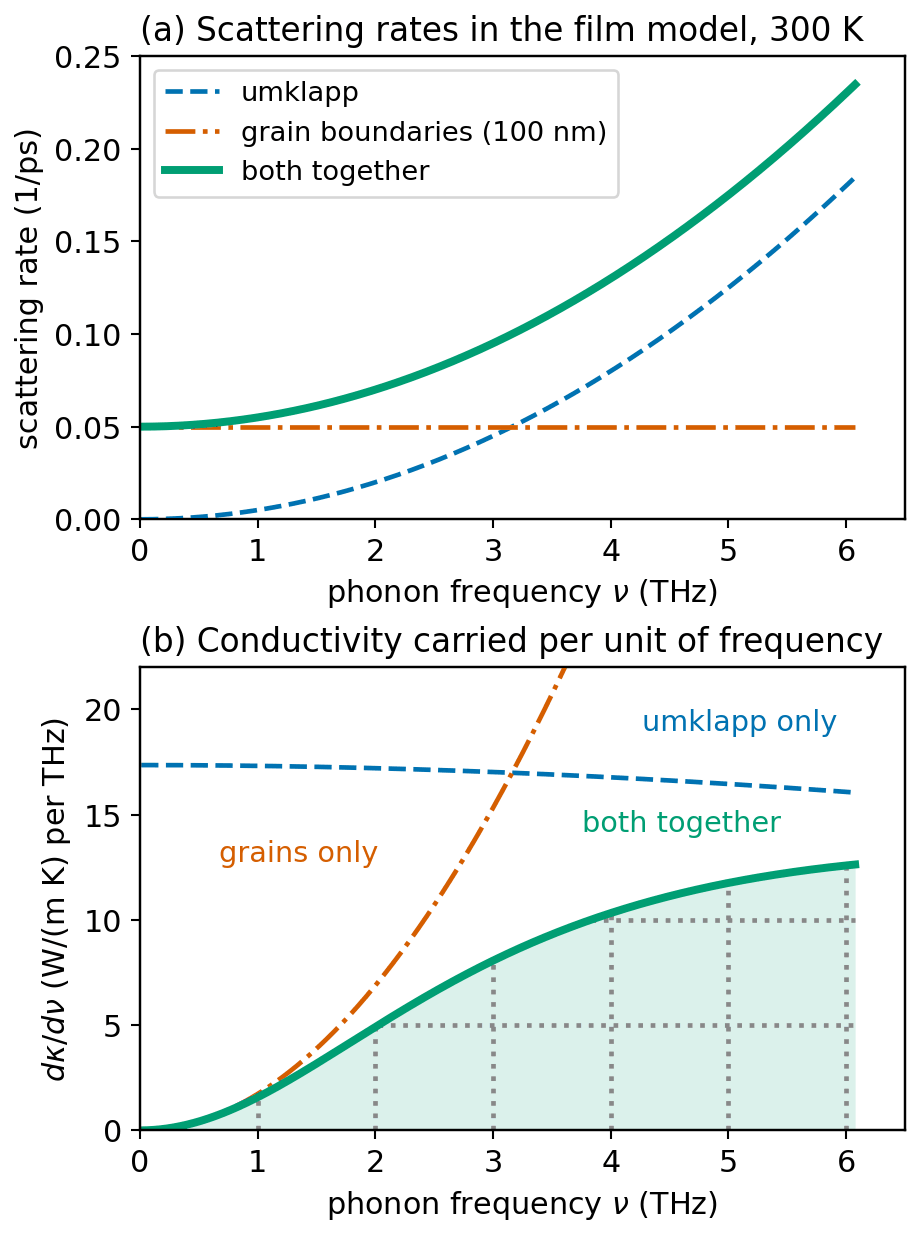

**Figure 1.** In-plane heat conduction by acoustic phonons in a model polycrystalline MoS₂ film at 300 K, with linear dispersion, rough typical parameters and no normal scattering. (a) Scattering rates. (b) Spectral conductivity $d\kappa/d\nu$, where $\kappa$ is the conductivity and $\nu$ the frequency; colours as in (a). Each full dotted cell represents 5 W/(m K). The grains-only curve continues above the panel.

The shaded area in Fig. 1b gives the film's conductivity with both mechanisms acting, and can be estimated by counting cells and combining the partial ones. For comparison, the umklapp-only curve stays near 17 W/(m K) per THz up to the 6.08 THz cutoff, enclosing about 103 W/(m K); the full grains-only curve encloses 124 W/(m K). Adding the corresponding resistivities (Matthiessen's rule) predicts

$$\kappa_{\rm sum}=\left(\frac{1}{103}+\frac{1}{124}\right)^{-1}\approx56\ \mathrm{W/(m\,K)},$$

or just over 11 cells. Dividing 11 by the counted number estimates the factor by which the true resistivity exceeds the sum.

The missing cells reflect complementary filtering. Left of the crossing in Fig. 1a, grain boundaries suppress phonons that umklapp scattering would let through; right of it, the roles reverse. Rates add at each frequency, but resistivities summed after integration miss this mutual blocking.